Dear Marta,

In a constant-density model of a lean silane–air flame, the Lewis number of silane and the Zeldovich number together decide whether a long wrinkle on the flame sheet grows or flattens. Below is a worked problem that turns four burning velocities into a Zeldovich number, and the Zeldovich number into a threshold for the Lewis number.

## Problem

Four planar flames of a model lean silane–air mixture start from the same unburnt temperature, $T_u=$ 300 K. Added nitrogen changes the burnt temperature $T_b$ from flame to flame. The readings of the burning velocity $S$ are made up for this exercise.

| Flame | $T_b$ (K) | $S$ (cm/s) |
|---|---|---|
| 1 | 1500 | 13.0 |
| 2 | 1600 | 20.3 |
| 3 | 1700 | 28.8 |
| 4 | 1800 | 40.9 |

Flame 2 is the reference flame, whose stability is wanted. Its thermal diffusivity is assumed to be $\alpha=$ 0.25 cm²/s. The Lewis number is $\mathrm{Le}=\alpha/D$, where $D$ is the diffusivity of silane in the mixture. Three trial values are assumed: 0.70, 0.90 and 1.20. They are parameters of the model, not measured properties of silane.

The premises of the model are these:

- The density, $\alpha$ and $D$ are constant, so the flame doesn't disturb the uniform gas flow.
- One reaction consumes silane at the rate $BY e^{-E/RT}$, where $Y$ is the silane mass fraction divided by its unburnt value. Oxygen is in excess and doesn't enter the rate.
- There is no heat loss. The heat released by complete reaction raises the gas from $T_u$ to $T_b$.
- The Zeldovich number $\mathrm{Ze}=E(T_b-T_u)/(RT_b^2)$ is large, and $\mathrm{Le}-1$ is of order $1/\mathrm{Ze}$. Results are taken at leading order in $1/\mathrm{Ze}$.
- The four flames share the same $\alpha$, $B$ and $E$.

Find:

1. the activation energy $E$ and the Zeldovich number of the reference flame;
2. the Lewis number below which long wrinkles grow;
3. the effective diffusivity of the front for each trial Lewis number, and the growth rate of a wrinkle of wavelength 30 mm;
4. for the lowest trial value, the shortest growing wavelength, the fastest growing wavelength and its growth time;
5. for the same value, the narrowest plane channel with slipping, adiabatic, impermeable walls in which a wrinkle can grow.

## Solution

### Equations in flame units

Measure length in $\alpha/S$ and time in $\alpha/S^2$. Let the unburnt gas come from $x\to-\infty$ and flow towards positive $x$ with unit speed, and write $\theta=(T-T_u)/(T_b-T_u)$. Then

$$\theta_t+\theta_x=\nabla^2\theta+\omega,\qquad Y_t+Y_x=\mathrm{Le}^{-1}\nabla^2Y-\omega .$$

The reaction is confined to a thin sheet where $\theta-1$ is of order $1/\mathrm{Ze}$. There the Arrhenius exponent can be expanded about $T_b$, which gives

$$\omega=\Lambda Y e^{\mathrm{Ze}(\theta-1)},\qquad \Lambda=\frac{\alpha B}{S^2}e^{-E/RT_b}.$$

Define $\ell=\mathrm{Ze}(\mathrm{Le}-1)$ and write $\theta+Y=1+h/\mathrm{Ze}$. The quantity $h$ is the scaled excess enthalpy. Adding the two equations removes $\omega$. With $\mathrm{Le}^{-1}=1-\ell/\mathrm{Ze}$ and $Y=1-\theta$ at leading order, the sum becomes

$$h_t+h_x=\nabla^2h+\ell\,\nabla^2\theta .$$

Behind the sheet, $Y=0$ and $\theta=1$ at leading order.

### Conditions at the reaction sheet

Let $n$ be the distance normal to the sheet, positive towards the burnt gas. Since the equation for $h$ contains no reaction term, $h$ and $h_n+\ell\theta_n$ are continuous across the sheet.

The third condition comes from inside the sheet. Put $\theta=1+\varphi/\mathrm{Ze}$ and $\zeta=\mathrm{Ze}\,n$, and let $h_f$ be the value of $h$ at the sheet. Then $Y=(h_f-\varphi)/\mathrm{Ze}$, and conduction balances reaction:

$$\varphi_{\zeta\zeta}=-\frac{\Lambda}{\mathrm{Ze}^2}(h_f-\varphi)e^{\varphi}.$$

Multiply by $\varphi_\zeta$ and integrate from the unburnt side, $\varphi\to-\infty$, to the burnt side, where $\varphi=h_f$ and $\varphi_\zeta=0$. The integral is

$$\int_{-\infty}^{h_f}(h_f-\varphi)e^{\varphi}\,d\varphi=e^{h_f},$$

so the temperature gradient on the unburnt side obeys

$$\theta_n^2=\frac{2\Lambda}{\mathrm{Ze}^2}e^{h_f}.$$

The planar flame has $\theta=e^x$ and $h=-\ell xe^x$ for $x<0$, and $\theta=1$ and $h=0$ for $x>0$. It therefore has $h_f=0$ and $\theta_n=1$, which requires $2\Lambda=\mathrm{Ze}^2$. For the wrinkled flame the third condition is then

$$\theta_n=e^{h_f/2}.$$

### Fitting the Zeldovich number

In dimensional form, $2\Lambda=\mathrm{Ze}^2$ reads $S=\sqrt{2\alpha B}\,e^{-E/2RT_b}/\mathrm{Ze}$. The factor $\mathrm{Ze}$ also depends on $T_b$. Moving that dependence to the left gives a reduced velocity

$$u=\frac{S(T_b-T_u)}{T_b^2}=\frac{R}{E}\sqrt{2\alpha B}\;e^{-E/2RT_b}.$$

Let $T_r$ and $u_r$ belong to the reference flame. With $X_i=T_r/T_i$ and $y_i=\ln(u_i/u_r)$, the points lie on a straight line of slope $b=-E/(2RT_r)$. The readings give:

| Flame | $X_i$ | $y_i$ |
|---|---|---|
| 1 | 1.0667 | -0.3966 |
| 2 | 1 | 0 |
| 3 | 0.9412 | 0.3026 |
| 4 | 0.8889 | 0.6080 |

The least-squares slope with equal weights and a free intercept is

$$b=\frac{\sum_i(X_i-\bar X)y_i}{\sum_i(X_i-\bar X)^2},$$

where $\bar X$ is the mean of the $X_i$. Its value is $b=$ −5.60. Hence

$$E=-2bRT_r,\qquad \mathrm{Ze}=-2b\,\frac{T_r-T_u}{T_r}.$$

The activation energy is 149 kJ/mol. In the Zeldovich number the kelvins cancel: (1600 K − 300 K)/(1600 K) = 0.8125, and multiplication by $-2b=$ 11.2 gives **Ze = 9.11**.

### A wrinkle on the sheet

Displace the sheet to $x=F$, with $F$ proportional to $e^{\sigma t+iky}$ and small. All disturbances share this factor. Define

$$q=\sqrt{1+4\sigma+4k^2},\qquad p=\frac{1+q}{2}.$$

On the unburnt side, the disturbances that vanish far upstream are

$$\theta_1=Ae^{px},\qquad h_1=\left[C-\frac{A\ell(p^2-k^2)}{q}\,x\right]e^{px}.$$

On the burnt side, $\theta_1=0$ and $h_1=Ge^{(1-p)x}$. For a growing disturbance with real $\sigma$, $q>1$, so $h_1$ also vanishes far downstream. The decaying side of the branch is its continuation through $\sigma=0$.

The conditions hold at the displaced sheet, so the slopes of the planar profiles contribute as well. To first order in $F$ they are:

- temperature at the sheet: $F+A=0$;
- continuity of $h$: $-\ell F+C=G$;
- gradient condition: $F+pA=G/2$;
- continuity of $h_n+\ell\theta_n$: $-\ell F+pC-A\ell(p^2-k^2)/q+\ell pA=(1-p)G$.

The first three give $A=-F$, $G=(1-q)F$ and $C=(1-q+\ell)F$. Put these into the fourth and use $p^2-k^2=p+\sigma$. The result is the dispersion relation

$$2q^2(q-1)+\ell(q-1-2\sigma)=0 .$$

### The long-wave threshold

For small $k$, follow the root that starts at $\sigma=0$. There $q-1=2(\sigma+k^2)$ to first order, and the dispersion relation reduces to

$$4(\sigma+k^2)+2\ell k^2=0,\qquad \sigma=-\left(1+\frac{\ell}{2}\right)k^2 .$$

Let $K=kS/\alpha$ be the dimensional wavenumber. The dimensional growth rate is $-D_{\mathrm{eff}}K^2$, with

$$D_{\mathrm{eff}}=\alpha\left[1+\frac{\mathrm{Ze}(\mathrm{Le}-1)}{2}\right].$$

The two terms have separate origins. At this order the gradient condition reads $\sigma F=-k^2F-h_f/2$, and $h_f=\ell k^2F$. The first term is the smoothing by heat conduction. The second is the change of burning velocity with the enthalpy at the sheet. A crest that points into the unburnt gas has $F<0$. If $\mathrm{Le}<1$, then $\ell<0$ and $h_f>0$ there, so the second term pushes the crest forward. The wrinkle grows if this push outweighs the smoothing.

Growth needs $D_{\mathrm{eff}}<0$, that is

$$\mathrm{Ze}(1-\mathrm{Le})>2,\qquad \mathrm{Le}<\mathrm{Le}^*=1-\frac{2}{\mathrm{Ze}} .$$

With the fitted Zeldovich number, **Le\* = 0.780**.

### The three trial Lewis numbers

The wavelength of 30 mm gives $K=2\pi/\lambda=$ 2.09 cm⁻¹. The rates in the table are $-D_{\mathrm{eff}}K^2$, in cm²/s times cm⁻², hence in s⁻¹.

| Le | $\ell$ | $D_{\mathrm{eff}}$ (cm²/s) | Growth rate (s⁻¹) |
|---|---|---|---|
| 0.70 | −2.73 | −0.0915 | 0.401 |
| 0.90 | −0.911 | 0.136 | −0.597 |
| 1.20 | 1.82 | 0.478 | −2.10 |

The complete dispersion relation gives the same three rates to within 3 percent. The first mixture amplifies the wrinkle, and the other two damp it. The second shows that a Lewis number below one doesn't suffice: at $\mathrm{Le}=$ 0.90 the threshold would require a Zeldovich number above 20.

### Which wavelengths grow

The dispersion relation is linear in $\sigma$ once $q$ is chosen. For $\ell<0$, set $m=-\ell$. Then

$$\sigma=\frac{(q-1)(m-2q^2)}{2m},\qquad k^2=(q-1)\left[\frac{q-1}{4}+\frac{q^2}{m}\right].$$

For $q>1$, $k$ rises steadily with $q$, so each wavenumber belongs to one such $q$. Real growth requires $1<q<\sqrt{m/2}$, and this interval exists if $m>2$. The long-wave threshold is thus also the threshold for real growth at any wavelength when $\mathrm{Le}<1$.

At the upper end of the interval $\sigma=0$, and $q^2=1+4k^2$ gives the cutoff

$$k_c=\sqrt{\frac{m-2}{8}},\qquad \lambda_c=\frac{2\pi}{k_c}\,\frac{\alpha}{S}.$$

The maximum of $\sigma$ follows from $d\sigma/dq=0$, that is $6q^2-4q-m=0$. Its positive root is

$$q_m=\frac{2+\sqrt{4+6m}}{6}.$$

For $\mathrm{Le}=$ 0.70, $m=$ 2.73. The units of length and time are

- $\alpha/S$ = (0.25 cm²/s)/(20.3 cm/s) = 0.123 mm,
- $\alpha/S^2$ = (0.25 cm²/s)/(20.3 cm/s)² = 0.607 ms.

The cutoff is $k_c=$ 0.302, so the shortest growing wavelength is the limit **$\lambda_c=$ 2.56 mm**; wrinkles longer than this grow.

The fastest mode has $q_m=$ 1.086, which gives $\sigma_m=$ 0.00587 and $k_m=$ 0.197. Its wavelength is $(2\pi/k_m)(\alpha/S)$ = **3.92 mm**. Its amplitude grows by a factor $e$ in $(1/\sigma_m)(\alpha/S^2)$ = **103 ms**.

Setting $d\sigma/dq=0$ locates the peak of the growth rate, which is plotted here in dimensional form against wavelength, with $\mathrm{Le}=$ 0.70, Ze = 9.11, $\alpha=$ 0.25 cm²/s and $S=$ 20.3 cm/s held fixed. The curve crosses zero at the cutoff, climbs steeply to its peak at 3.92 mm and falls more gently towards long wavelengths, where growth is slow but still positive.

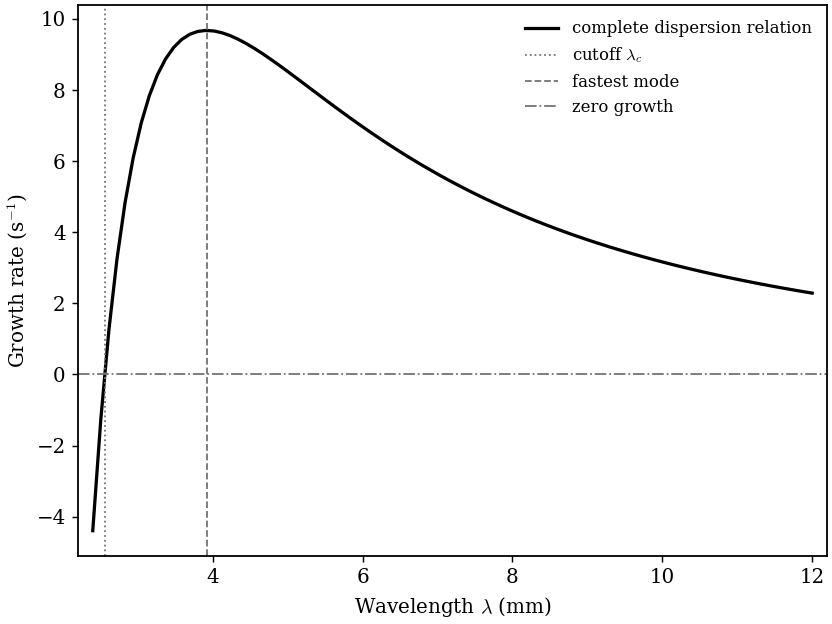

### The narrowest channel

In a plane channel of width $W$, the walls pass neither heat nor silane, and their slip leaves the gas flow uniform. The transverse modes are $\cos(j\pi y/W)$ with $j=1,2,\dots$ The longest of them has wavelength $2W$. It grows if $2W>\lambda_c$, so

$$W>\frac{\lambda_c}{2}.$$

For the lowest trial Lewis number this limit is **1.28 mm**. In a narrower channel of this kind, every transverse mode has a wavelength below the cutoff and none has a real positive growth rate.

## Answers

1. $E=$ 149 kJ/mol and Ze = 9.11.
2. Long wrinkles grow for Le below 0.780.
3. The effective diffusivities are −0.0915, 0.136 and 0.478 cm²/s for Le = 0.70, 0.90 and 1.20. The corresponding growth rates are 0.401, −0.597 and −2.10 s⁻¹.
4. At Le = 0.70, wavelengths above 2.56 mm grow. The fastest is 3.92 mm, with a growth time of 103 ms.
5. At the same Le, the channel must be wider than 1.28 mm for a wrinkle to grow.

These numbers belong to the model mixture. For your own mixture, replace the four readings, $\alpha$ and $\mathrm{Le}$, and repeat the steps under the same premises.

Jonas